# Choose a die thickness for a chip with a hot spot

**Need.** A wide silicon die dissipates 100 W/cm² everywhere, plus 0.1 W in a square hot spot 100 µm across. It sits on a cooler with a resistance of 20 mm² K/W. Choose a thickness that keeps the spot's centre no more than 7 K above the die's base far away, with equal room for error on the thin and thick sides.

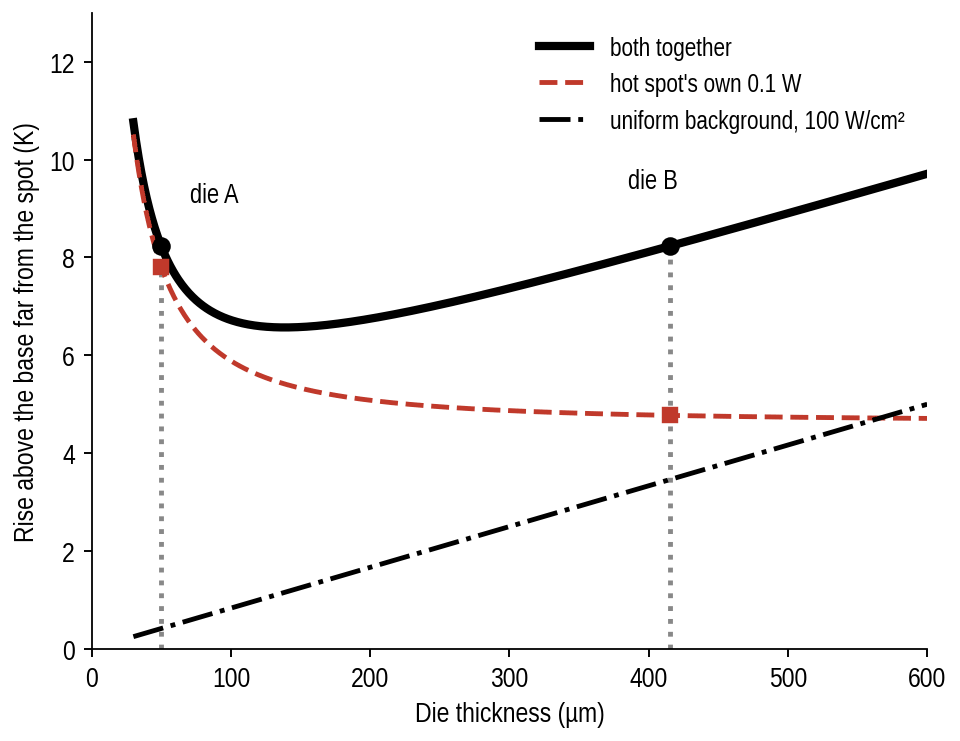

**Choice.** Lay a ruler across the figure at 7 K. The solid black curve dips below it between two crossings, which bound the permitted thicknesses. Midway between them lies about **160 µm**, with a margin of roughly **±80 µm** in thickness and 0.4 K in temperature.

This target is thicker than the coolest design. Moving there from the curve's minimum costs less than 0.1 K and buys room on the steep side.

The two broken curves, which add up to the solid one, explain the asymmetry. In a thin die, the spot's heat reaches the resistive base before it has spread far, so the red curve climbs steeply. The uniform background gains nothing from spreading: each extra 100 µm of silicon simply adds about 0.8 K.

These values assume constant conductivity. For the temperature above the coolant, add the background's 20 K across the cooler, whatever the thickness.